## Inferring phase shifts from an orthogonality catastrophe

**Problem.** In a model wiring metal, an x-ray lifts an electron out of a 1s core level. The core hole then acts on the conduction electrons as a static, spin-independent, spherical potential. Let $W(N)$ be the squared overlap of the conduction-electron ground states without and with the hole, with $N$ electrons in every scattering channel. The values below were made for this exercise and rounded.

| $N$ | $W(N)$ |
|---|---|
| 10 | 0.428 |
| 40 | 0.299 |
| 160 | 0.208 |

Each $W$ carries a rounding error of at most $\eta$ = 0.0005. The absorption at the K edge, with background and broadening removed, is 1.00 at 0.05 eV above threshold and 1.25 at 0.20 eV, in a common arbitrary unit. Each intensity has a rounding error of at most $\eta_I$ = 0.005.

Assume that only the s and p phase shifts $\delta_0,\delta_1$ at the Fermi level differ from zero, and that the conduction electrons screen one unit of charge. Find both phase shifts and their errors.

### The overlap as a determinant

Positive $\delta$ means attraction. A channel is one choice of $l$, $m_l$ and spin. In a large sphere the hole shifts each wave number by $-\delta/R$, while the spacing is $\pi/R$. With a linearised spectrum, a constant phase shift and the level spacing as energy unit, the levels are

$$E_m=m,\qquad E'_j=j-d,\qquad d=\delta/\pi,\qquad m,j=1,\dots,2N .$$

The lowest $N$ levels are filled. Take $0<d<1$ first.

Let $c_m^\dagger$ and $b_j^\dagger=\sum_m U_{mj}c_m^\dagger$ create electrons in the old and new levels. The anticommutation relations give

$$\langle 0|c_N\cdots c_1\,b_1^\dagger\cdots b_N^\dagger|0\rangle=\det_{i,j\le N}U_{ij}\equiv S .$$

Let the potential in this channel be of rank one, with matrix elements $-a_ma_n$. Projecting the new eigenvalue equation on level $m$ gives

$$U_{mj}=\frac{a_m\beta_j}{m-j+d},\qquad \beta_j=\sum_n a_nU_{nj}.$$

The new levels are the zeros of

$$f(z)=1-\sum_m\frac{a_m^2}{m-z}=\prod_n\frac{n-d-z}{n-z}.$$

The residues of $f$ fix $a_m^2$, and the normalisation $\beta_j^{-2}=-f'(j-d)$ fixes $\beta_j^2$:

$$a_m^2=d\prod_{n\ne m}\Big(1-\frac{d}{n-m}\Big),\qquad \beta_j^2=d\prod_{n\neq j}\Big(1+\frac{d}{n-j}\Big).$$

All factors are positive, so this potential exists. Cauchy's determinant formula reads

$$\det_{i,j\le N}\frac1{E_i-E'_j}=\frac{\prod_{i<k}(E_k-E_i)(E'_i-E'_k)}{\prod_{i,j}(E_i-E'_j)} .$$

When it is squared and multiplied by $\prod_{i\le N}a_i^2\beta_i^2$, the factors that join two filled levels cancel. Pairs of a filled level $i$ and an empty level $p$ remain:

$$|S|^2=\prod_{i\le N<p}\Big(1-\frac{d^2}{(p-i)^2}\Big)=\prod_{r=1}^{2N-1}\Big(1-\frac{d^2}{r^2}\Big)^{\min(r,\,2N-r)} .$$

Exchanging the two sets of levels covers $-1<d<0$, with the same result.

### The exponent

Expand the logarithm in $d^2$. The terms beyond first order have a convergent sum, because the multiplicity is at most $r$ and they fall off as $r^{-4}$. The first-order term contains

$$\sum_{r=1}^{N}\frac1r+\sum_{r=N+1}^{2N-1}\frac{2N-r}{r^2}.$$

The first sum is $\ln N$ plus a convergent remainder, and the second tends to $1-\ln2$. Hence $|S|^2\propto N^{-d^2}$ for large $N$.

Modes of different channels are independent, so their overlaps multiply. With two spins and $2l+1$ values of $m_l$,

$$W(N)\propto N^{-\alpha},\qquad \alpha=2\sum_l(2l+1)\Big(\frac{\delta_l}{\pi}\Big)^2=2d_0^2+6d_1^2 .$$

Here $N$ counts the electrons in one channel.

### Inversion

The three sizes are equally spaced in $\ln N$. The middle point therefore has zero weight in the slope of an unweighted least-squares line, and

$$\alpha=\frac{\ln[W(N_1)/W(N_3)]}{\ln(N_3/N_1)} .$$

The data give $\alpha$ = 0.2603.

The Friedel sum rule for one screened unit charge is $2(d_0+3d_1)=1$. Inserting $d_0=\tfrac12-3d_1$ gives

$$\alpha=\tfrac12-6d_1+24d_1^2,\qquad d_1=\frac18\mp\frac{s}{24},\qquad d_0=\frac18\pm\frac{s}{8},\qquad s=\sqrt{24\alpha-3}.$$

| Solution | $d_0$ | $d_1$ |
|---|---|---|
| A (upper signs) | 0.3502 | 0.04993 |
| B (lower signs) | −0.1002 | 0.2001 |

The exponent and the sum rule leave both solutions open. The K edge decides between them.

For noninteracting electrons at zero temperature, a suddenly created static hole of infinite lifetime and constant transition matrix elements, the Nozières–De Dominicis law gives the intensity at a small energy $\varepsilon$ above threshold. A dipole transition from 1s leads to $l=1$, so

$$I(\varepsilon)\propto\varepsilon^{\,b},\qquad b=\alpha-2d_1 .$$

Solution A predicts $b$ = 0.160, and solution B predicts $b$ = −0.140. The two intensities give

$$b=\frac{\ln(I_2/I_1)}{\ln(\varepsilon_2/\varepsilon_1)},$$

which is 0.161. The positive sign selects A.

Which of the two solutions fits both the overlaps and the edge? The curves show $\alpha$ and $b$ against $d_1$, with $d_0=\tfrac12-3d_1$ fixed by the sum rule, and the horizontal lines mark the values from the data, $\alpha$ = 0.2603 and $b$ = 0.161. The curve of $\alpha$ meets its line at both A and B, whereas the curve of $b$ lies close to its line at A and far below it at B.

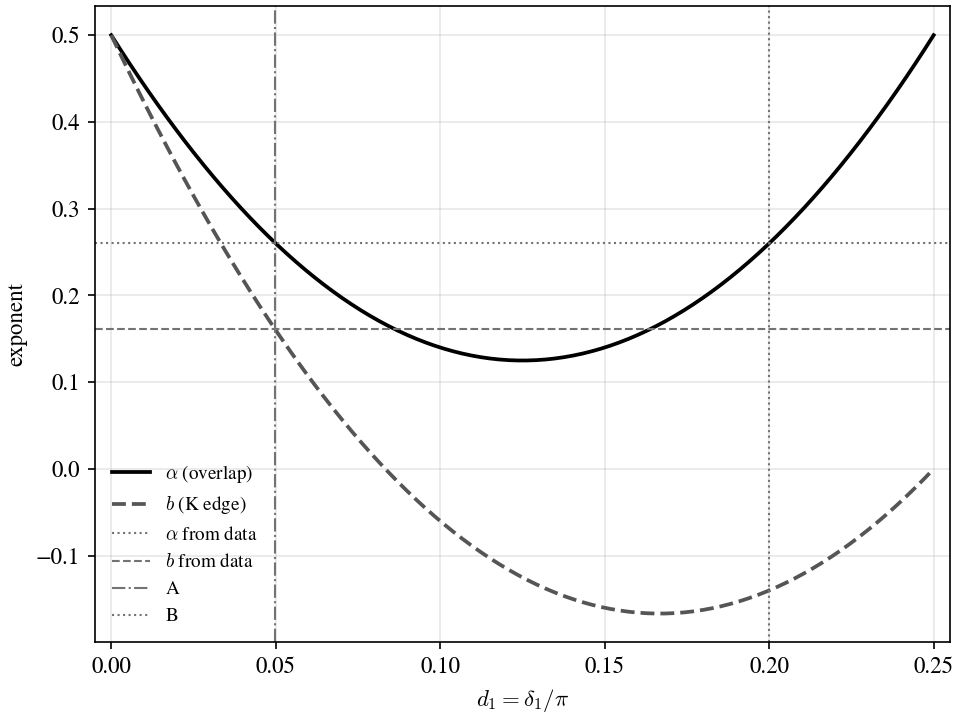

### How the errors carry through

To first order, the largest error of $\alpha$ occurs when the two outer overlaps err in opposite directions:

$$\Delta\alpha=\frac{\eta}{\ln(N_3/N_1)}\left(\frac1{W(N_1)}+\frac1{W(N_3)}\right).$$

Differentiating solution A gives

$$\frac{\partial d_1}{\partial\alpha}=-\frac1{2s},\qquad \frac{\partial d_0}{\partial\alpha}=\frac3{2s},\qquad \frac{\partial b}{\partial\alpha}=1+\frac1s .$$

The errors of $d_0$ and $d_1$ have opposite signs, and that of $d_0$ is three times as large. Both derivatives diverge as $\alpha\to\tfrac18$, where the two solutions merge at $d_0=d_1=\tfrac18$.

| Quantity | Value | Largest first-order error |
|---|---|---|
| $\alpha$ | 0.2603 | 0.0013 |
| $\delta_0$ (rad) | 1.100 | 0.0034 |
| $\delta_1$ (rad) | 0.1569 | 0.0011 |
| $b$ from the overlaps | 0.160 | 0.0020 |
| $b$ from the edge | 0.161 | 0.0065 |

The last error follows in the same way from

$$\Delta b=\frac{\eta_I}{\ln(\varepsilon_2/\varepsilon_1)}\left(\frac1{I_1}+\frac1{I_2}\right).$$

The two values of $b$ agree within it, and solution B lies outside it.

The power law can be checked against the finite product. With the inferred phase shifts, the product over all eight channels gives $W$ = 0.428, 0.298 and 0.208 for the three sizes. Each differs from its datum by less than $2\eta$.

### The limit of infinite $N$

Since $\alpha>0$, $W(N)\to0$: the two ground states become orthogonal. A stronger statement follows for the s channel, where $0<d_0<1$. Count levels from the Fermi level, $m=N+\mu$ and $j=N+\nu$, and let $N\to\infty$ at fixed $\mu,\nu$. Then $a_m^2$ and $\beta_j^2$ both tend to $\sin(\pi d_0)/\pi$. The weight of the new filled levels ($\nu\le0$) in the old empty ones ($\mu\ge1$) is

$$\sum_{\mu\ge1,\ \nu\le0}|U_{\mu\nu}|^2=\frac{\sin^2(\pi d_0)}{\pi^2}\sum_{r=1}^{\infty}\frac{r}{(r+d_0)^2}=\infty .$$

The difference of the projectors on the two Fermi seas is therefore not a Hilbert–Schmidt operator. By the Shale–Stinespring criterion, the Fock representations built on the two ground states are unitarily inequivalent.